# Grain-boundary resistivity of silicide films and its two limits

## The premises

**Student:** I want the resistivity of a fine-grained silicide film. Why can't I take the resistivity of the single crystal, add a resistance for each grain boundary, and stop there?

**Lecturer:** Because a boundary scatters electrons differently according to their direction, and we shall prove that your sum falls short as a result. We shall derive the Mayadas–Shatzkes formula, which compares the film resistivity $\rho$ with the resistivity $\rho_0$ of the same material without boundaries, and then take its limits for weak and strong boundary scattering. There are five premises.

1. The carriers are independent electrons of charge $-e$ in an isotropic parabolic band, $\varepsilon=\hbar^2k^2/2m$, with two spin states. The gas is degenerate, so the equilibrium distribution $f_0$ obeys $-\partial f_0/\partial\varepsilon=\delta(\varepsilon-\varepsilon_F)$. The density is $n=k_F^3/3\pi^2$ and the Fermi velocity is $v_F=\hbar k_F/m$.
2. Scattering inside the grains is described by one relaxation time $\tau$, independent of direction and of grain size. The bulk mean free path is $l=v_F\tau$.
3. The boundaries are parallel planes perpendicular to the electric field, which points along $x$. Their mean spacing is the grain size $D$. A plane at $x_i$ is a potential $S\,\delta(x-x_i)$, with the same strength $S$ for every plane.
4. Waves scattered by different planes do not interfere, so successive reflections are combined by adding probabilities.
5. The planes are replaced by a uniform medium that reverses $k_x$, at a rate chosen to reproduce the transmission of the stack of planes without bulk scattering. This reversal and the bulk relaxation enter the Boltzmann equation as additive terms. The field $E$ is uniform, and we work to first order in it.

**Student:** A grain is bounded on all sides, and a film has two surfaces. Premise 3 keeps the walls that face the current and drops the rest.

**Lecturer:** It treats the rest as mirrors parallel to $x$. Reflection at such a mirror preserves $k_x$ and the energy, so it leaves the electron's contribution to the current unchanged. The result will hold for that geometry.

## One boundary

**Student:** Then start with one plane. How does its strength become a reflection probability?

**Lecturer:** The potential does not depend on $y$ or $z$, so $k_y$ and $k_z$ are conserved and the problem is one-dimensional. For an electron on the Fermi sphere define

$$\mu=\frac{|k_x|}{k_F},\qquad 0<\mu\le 1,$$

the cosine of the angle between its path and the normal to the plane, and put $q=k_F\mu$. With the plane at $x=0$, write the wave as $e^{iqx}+r\,e^{-iqx}$ on the left and $t\,e^{iqx}$ on the right. Continuity gives $1+r=t$. Integrating the Schrödinger equation across the plane shows that the slope of the wave jumps by $2mS/\hbar^2$ times its value there:

$$iq\,(t-1+r)=\frac{2mS}{\hbar^2}\,t .$$

Since $t-1=r$, the left side is $2iqr$. Hence

$$r=-\frac{i\beta}{\mu}\,t,\qquad t=\frac{1}{1+i\beta/\mu},\qquad \beta=\frac{mS}{\hbar^2k_F}.$$

The speed is the same on both sides, so the reflection probability is $P=|r|^2$ and the transmission probability is $T=|t|^2$:

$$P(\mu)=\frac{\beta^2}{\mu^2+\beta^2},\qquad T(\mu)=\frac{\mu^2}{\mu^2+\beta^2},\qquad \frac{P}{T}=\frac{\beta^2}{\mu^2}. \tag{1}$$

They add up to one, and $P$ tends to one at grazing incidence.

**Student:** That is a function of angle. If the final formula contains a single reflection coefficient $R$, which value of $P$ is it?

**Lecturer:** That takes a convention. Directions on a sphere are uniformly distributed in $\mu$, and electrons reach a plane at a rate proportional to their normal velocity $v_F\mu$. The normalised weight of the incident flux is therefore $2\mu\,d\mu$. I define $R$ by setting $(1-R)/R$ equal to the flux average of $T/P$:

$$\frac{1-R}{R}=\int_0^1 2\mu\,\frac{\mu^2}{\beta^2}\,d\mu=\frac{1}{2\beta^2},\qquad\text{so}\qquad \frac{R}{1-R}=2\beta^2. \tag{2}$$

Thus $R=2\beta^2/(1+2\beta^2)$. By (1) this is the reflection probability at $\mu^2=1/2$, an angle of incidence of $\pi/4$.

**Student:** I would have chosen normal incidence.

**Lecturer:** You may, provided you carry a factor of 2. The value at normal incidence, $R_\perp=P(1)$, satisfies $R_\perp/(1-R_\perp)=\beta^2$. The two conventions are related by

$$\frac{R}{1-R}=\frac{2R_\perp}{1-R_\perp},\qquad R_\perp=\frac{R}{2-R}.$$

They describe the same plane by different numbers, so a value of the reflection coefficient has to come with its definition.

## Many boundaries

**Student:** The next step looks easy. An electron meets $v_F\mu/D$ planes per unit time and is reflected with probability $P$, so the reversal rate is $v_F\mu P/D$.

**Lecturer:** Premise 5 asks for the rate that reproduces the transmission of the stack, so we must find that transmission first. Take two obstacles with probabilities $P_1,T_1$ and $P_2,T_2$. An electron can cross both directly, or after any number of round trips between them, each of which contributes a factor $P_1P_2$. All these reflections preserve $\mu$. By premise 4,

$$T_{12}=T_1T_2\sum_{j=0}^{\infty}(P_1P_2)^j=\frac{T_1T_2}{1-P_1P_2}.$$

Expanding $(P_1+T_1)(P_2+T_2)=1$ gives $1-P_1P_2-T_1T_2=P_1T_2+P_2T_1$, and therefore

$$\frac{1-T_{12}}{T_{12}}=\frac{P_1}{T_1}+\frac{P_2}{T_2}.$$

The quantity that adds is the ratio of reflection to transmission. Since $T_{12}$ is the same from either side, the pair can be treated as a single obstacle and the argument repeated. A length $L$ containing $L/D$ planes then has a transmission $T_L$ given by

$$\frac{1-T_L}{T_L}=\frac{L}{D}\,\frac{\beta^2}{\mu^2}. \tag{3}$$

**Student:** And why should a uniform medium obey the same law?

**Lecturer:** Let it reverse an electron with probability $\gamma\,dx$ while the electron advances by $dx$. Call the fluxes to the right and to the left $J_+$ and $J_-$. Each loses to the other along its own direction of travel:

$$\frac{dJ_+}{dx}=-\gamma\,(J_+-J_-),\qquad -\frac{dJ_-}{dx}=-\gamma\,(J_--J_+).$$

Adding the two equations shows that $J_+-J_-$ is constant. Send in unit flux from the left and none from the right, so that $J_+(0)=1$ and $J_-(L)=0$. The constant is then $J_+(L)=T_L$, and integrating the first equation gives $T_L=1-\gamma LT_L$, or

$$\frac{1-T_L}{T_L}=\gamma L .$$

This agrees with (3) for any number of planes if $\gamma=\beta^2/(D\mu^2)$. Multiplying by the normal velocity $v_F\mu$ turns it into a reversal rate per unit time:

$$w(\mu)=\frac{v_F\mu}{D}\,\frac{P}{T}=\frac{v_F\beta^2}{D\mu}. \tag{4}$$

**Student:** So my rate lacks a factor $1/T$. But yours diverges at grazing incidence, where the electron hardly ever meets a plane. Mine stays finite.

**Lecturer:** Test yours on a plane that reflects everything. You would set $\gamma D=P=1$, and a slab of thickness $D$ would transmit $1/(1+\gamma D)=1/2$ of the flux, although the plane it replaces transmits nothing. In a uniform medium an electron can be reversed and then reversed back within the slab, so an opaque plane requires an infinite $\gamma$. By (1) the planes become opaque at grazing incidence, with $T$ vanishing as $\mu^2$. The frequency of encounters vanishes as $\mu$, which leaves the $1/\mu$ in (4).

## The Boltzmann equation

**Lecturer:** Now apply the field. Write the distribution as $f=f_0+g$, with $g$ of first order in $E$, and let $\bar{\mathbf k}=(-k_x,k_y,k_z)$ be the mirror image of $\mathbf k$. The boundaries move electrons from $\mathbf k$ to $\bar{\mathbf k}$ and back at the same rate $w$.

**Student:** You have forgotten the Pauli principle. The final state may be occupied.

**Lecturer:** Include it, writing $\bar f$ for the occupation of $\bar{\mathbf k}$. Gain minus loss is

$$w\,\bar f\,(1-f)-w\,f\,(1-\bar f)=-w\,(f-\bar f),$$

so the blocking factors cancel. The two states have the same energy, so $f_0$ cancels too and leaves $-w(g-\bar g)$. The field changes the wave vector at the rate $\dot k_x=-eE/\hbar$. To first order in $E$, the steady, uniform Boltzmann equation is

$$eEv_x\left(-\frac{\partial f_0}{\partial\varepsilon}\right)=-\frac{g}{\tau}-w\,(g-\bar g),$$

where $v_x=\hbar k_x/m$. Write the same equation for $\bar{\mathbf k}$ and add the two. The left sides cancel because $v_x$ changes sign, and the boundary terms cancel each other. What remains is $(g+\bar g)/\tau=0$. Thus $g$ is odd in $k_x$, the electron density is unchanged, and $g-\bar g=2g$. The solution is

$$g=-eEv_x\,\tau^*\left(-\frac{\partial f_0}{\partial\varepsilon}\right),\qquad \frac{1}{\tau^*}=\frac{1}{\tau}+2w .$$

**Student:** Why should the rate count twice?

**Lecturer:** A reversal takes the velocity from $v_x$ to $-v_x$, a change of $2v_x$, whereas bulk relaxation takes it on average to zero. Now insert (4), use $l=v_F\tau$, and replace $2\beta^2$ by means of (2):

$$\frac{\tau}{\tau^*(\mu)}=1+\frac{a}{\mu},\qquad a=\frac{2\beta^2 l}{D}=\frac{l}{D}\,\frac{R}{1-R}. \tag{5}$$

The mean free path, the grain size and the reflection coefficient have merged into one parameter. It is the ratio of the boundary relaxation rate to the bulk relaxation rate for an electron moving along the field.

## The conductivity

**Student:** But you have just added two rates. Isn't that Matthiessen's rule, which I proposed at the start?

**Lecturer:** The rates add for each direction separately. The current is a sum over directions, and each contributes in proportion to its time $\tau^*$, the reciprocal of the summed rate. With both spins, the current density is

$$j_x=-2e\int\frac{d^3k}{(2\pi)^3}\,v_x\,g .$$

The two hemispheres contribute equally, so we may put $d^3k=4\pi k^2\,dk\,d\mu$ with $\mu$ running from 0 to 1. The delta function of premise 1 gives

$$\int k^2\,\delta(\varepsilon-\varepsilon_F)\,dk=\frac{k_F^2}{\hbar v_F},$$

and on the Fermi sphere $v_x^2=v_F^2\mu^2$. The conductivity $j_x/E$ is therefore

$$\frac{1}{\rho}=\frac{e^2k_F^2v_F}{\pi^2\hbar}\int_0^1\mu^2\tau^*\,d\mu=\frac{ne^2}{m}\int_0^1 3\mu^2\,\tau^*(\mu)\,d\mu .$$

Without boundaries $\tau^*=\tau$, and the last integral equals $\tau$. Hence

$$\rho_0=\frac{m}{ne^2\tau}=\frac{\hbar k_F}{ne^2l}=\frac{3\pi^2\hbar}{e^2k_F^2\,l}. \tag{6}$$

With boundaries, (5) gives

$$\frac{\rho_0}{\rho}=F(a)=\int_0^1 3\mu^2\,\frac{\mu}{\mu+a}\,d\mu . \tag{7}$$

The divergence of $w$ causes no difficulty: it makes $\tau^*$ vanish at grazing incidence, and the integrand stays finite. To integrate, divide the polynomials:

$$\frac{\mu^3}{\mu+a}=\mu^2-a\mu+a^2-\frac{a^3}{\mu+a}.$$

From 0 to 1 the four terms give $1/3$, $-a/2$, $a^2$ and $-a^3\ln[(1+a)/a]$. Therefore

$$\boxed{\;\frac{\rho_0}{\rho}=3\left[\frac13-\frac a2+a^2-a^3\ln\left(1+\frac1a\right)\right]\;} \tag{8}$$

This is the Mayadas–Shatzkes formula. Under premises 1 to 5 it holds for every $a>0$, since no step required $\beta$ or $l/D$ to be small. The integrand of (7) decreases as $a$ grows, so finer grains or more strongly reflecting boundaries raise the resistivity.

## The two limits

**Student:** For small $a$ I would expand in $a/\mu$. But however small $a$ is, there are directions with $\mu<a$, and the expansion fails for them.

**Lecturer:** Then keep the remainder. The identity

$$\frac{\mu}{\mu+a}=1-\frac{a}{\mu}+\frac{a^2}{\mu(\mu+a)}$$

holds for every direction. Inserted in (7), it gives

$$F=1-\frac32a+3a^2\int_0^1\frac{\mu\,d\mu}{\mu+a}.$$

The last integral equals $1-a\ln(1+1/a)$. It lies between 0 and 1 and tends to 1 as $a\to0$. So $F=1-\tfrac32a+3a^2+o(a^2)$, where $o(a^2)$ vanishes faster than $a^2$. In the reciprocal, the coefficient of $a^2$ is $\tfrac94-3=-\tfrac34$:

$$\frac{\rho}{\rho_0}=1+\frac32a-\frac34a^2+o(a^2).$$

To first order, the limit of weak boundary scattering is

$$\rho\simeq\rho_0\left(1+\frac32a\right),\qquad a\ll1. \tag{9}$$

**Student:** For large $a$, formula (8) looks dangerous. It contains $a^2$, yet the conductivity has to fall.

**Lecturer:** The logarithm cancels all three polynomial terms. You can avoid the cancellation by returning to (7). For $a>1$ the geometric series of $1/(\mu+a)$ in powers of $\mu/a$ converges uniformly on the interval, so we may integrate term by term:

$$F=3\sum_{j=0}^{\infty}\frac{(-1)^j}{(j+4)\,a^{j+1}}=\frac{3}{4a}\left[1-\frac{4}{5a}+O(a^{-2})\right].$$

Taking the reciprocal,

$$\frac{\rho}{\rho_0}=\frac43a+\frac{16}{15}+O(a^{-1}). \tag{10}$$

The leading term is the limit of strong boundary scattering. Call it $\rho_{\rm gb}$, and use (5) and (6):

$$\rho\simeq\rho_{\rm gb}=\frac43\,a\rho_0=\frac{4\pi^2\hbar}{e^2k_F^2\,D}\,\frac{R}{1-R},\qquad a\gg1. \tag{11}$$

The mean free path has dropped out, so $\rho_{\rm gb}$ is the resistivity the boundaries would produce with no bulk scattering. By (11), the product $\rho_{\rm gb}D$ depends on $k_F$ and $R$ but not on $D$.

**Student:** Both limits are linear in $a$, and the boundaries are the same. Why is one slope $3/2$ and the other $4/3$?

**Lecturer:** They are different averages. Let angle brackets denote the average with the normalised weight $3\mu^2$ of (7). When bulk scattering dominates, the boundaries perturb each direction in proportion to their rate $a/\mu$, and the slope is $\langle1/\mu\rangle=3/2$. When the boundaries dominate, the directions conduct in parallel with times proportional to $\mu/a$, and the slope is $1/\langle\mu\rangle=4/3$. In the second case the current has shifted towards the directions near the normal, which the planes obstruct least.

## Between the limits

**Student:** You still owe me the proof that my sum $\rho_0+\rho_{\rm gb}$ falls short.

**Lecturer:** Use Jensen's inequality: for a variable that is not constant, the mean of a strictly concave function is below the function of the mean, and the reverse holds for a strictly convex function. The factor $\mu/(\mu+a)$ is strictly concave in $\mu$, so

$$F<\frac{\langle\mu\rangle}{\langle\mu\rangle+a}=\frac{1}{1+\frac43a}.$$

The same factor, written as $1/(1+ay)$ with $y=1/\mu$, is strictly convex in $y$, so

$$F>\frac{1}{1+a\langle1/\mu\rangle}=\frac{1}{1+\frac32a}.$$

Finally, read (7) as $3/4$ times the average of the convex function $1/(\mu+a)$ with the normalised weight $4\mu^3$. For that weight the mean of $\mu$ is $4/5$, so $F>\tfrac34/(a+\tfrac45)$. Taking reciprocals of the three inequalities,

$$1+\frac43a<\frac{\rho}{\rho_0}<\min\left(1+\frac32a,\;\frac{16}{15}+\frac43a\right). \tag{12}$$

The left side is your sum, divided by $\rho_0$. It falls short for every $a>0$, by less than the smaller of $a/6$ and $1/15$. The two upper bounds cross at $a=2/5$; below that value the first is the tighter, and above it the second.

## A tungsten disilicide film

**Student:** Then let us put in numbers. My film is WSi₂, and a low-temperature anneal has left it with grains of 20 nm.

**Lecturer:** The tetragonal cell of WSi₂ has lattice constants $a_0$ = 3.21395 Å and $c_0$ = 7.83128 Å (compiled values, Pavlosiuk 2022), so its volume $a_0^2c_0$ is 80.9 Å³. The electronic parameters are assumptions of a model: one spherical band holding an assumed 0.2 carriers per cell, an assumed bulk mean free path of 50 nm, and an assumed reflection coefficient $R$ = 0.6 in the convention (2), equivalent to $R_\perp$ = 0.429. The resistivities that follow belong to this model, which takes its cell volume from WSi₂.

The carrier density is 2.47 × 10²¹ cm⁻³, so $k_F=(3\pi^2n)^{1/3}$ is 4.18 nm⁻¹. Equation (6) needs no effective mass once $l$ is given, and yields $\rho_0$ = 1.39 × 10⁻⁵ Ω cm. Equation (5) gives $a$ = 3.75, and (8) gives $\rho_0/\rho$ = 0.165. The full formula and its approximations compare as follows.

| Expression | $\rho/\rho_0$ | $\rho$ (Ω cm) | Deviation from (8), % |
|---|---|---|---|
| Full formula (8) | 6.059 | 8.42 × 10⁻⁵ | 0 |
| Weak limit (9) | 6.625 | 9.21 × 10⁻⁵ | 9.3 |
| Strong limit (11) | 5.000 | 6.95 × 10⁻⁵ | −17 |
| Two terms of (10) | 6.067 | 8.43 × 10⁻⁵ | 0.13 |
| Sum $\rho_0+\rho_{\rm gb}$ | 6.000 | 8.34 × 10⁻⁵ | −0.97 |

**Student:** Something looks wrong. Here $a$ exceeds 1, yet the weak limit comes closer than the strong one.

**Lecturer:** The lower bound in (12) requires it. The strong limit omits a constant and so lies more than $\rho_0$ below the true value of the model. The weak limit lies above that value by less than $a\rho_0/6$. For any $a<6$ the weak limit is therefore the closer of the two. Restoring the constant $16/15$ gives the best of the four approximations in the table. With grains of 20 nm, the model film has a resistivity of 8.42 × 10⁻⁵ Ω cm, which is 6.06 times its bulk value, and the excess $\rho-\rho_0$ caused by the boundaries makes up 83 % of the total.

The weak limit worsens and the strong limit improves as $a$ grows, but their errors become equal only at $a$ = 6.7, beyond the model film at $a$ = 3.75. The curves show the magnitude of the relative deviation from (8) for the four approximations in the table, against $a$, the only parameter on which it depends. Your sum is worst between the limits and improves towards both, while the two terms of (10) improve steadily with increasing $a$.

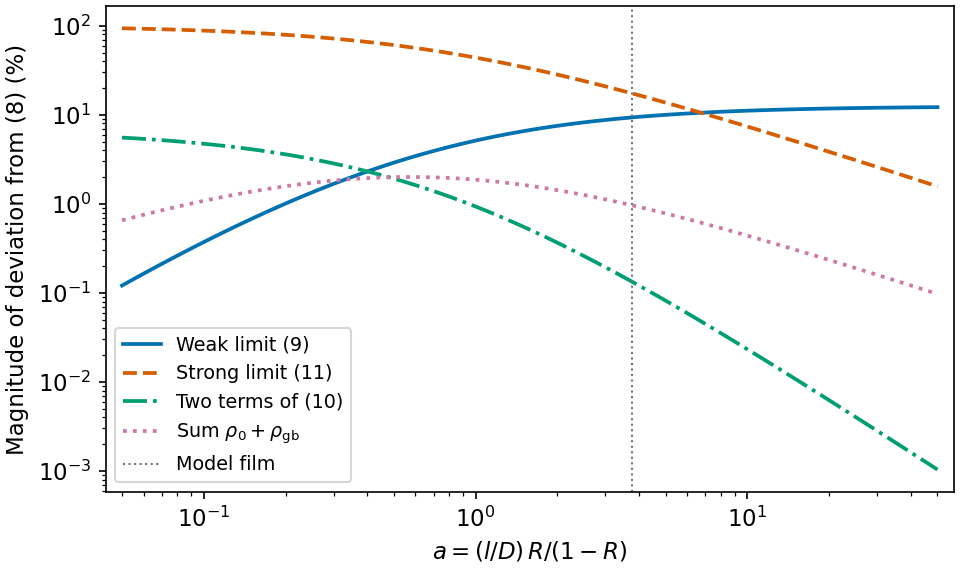

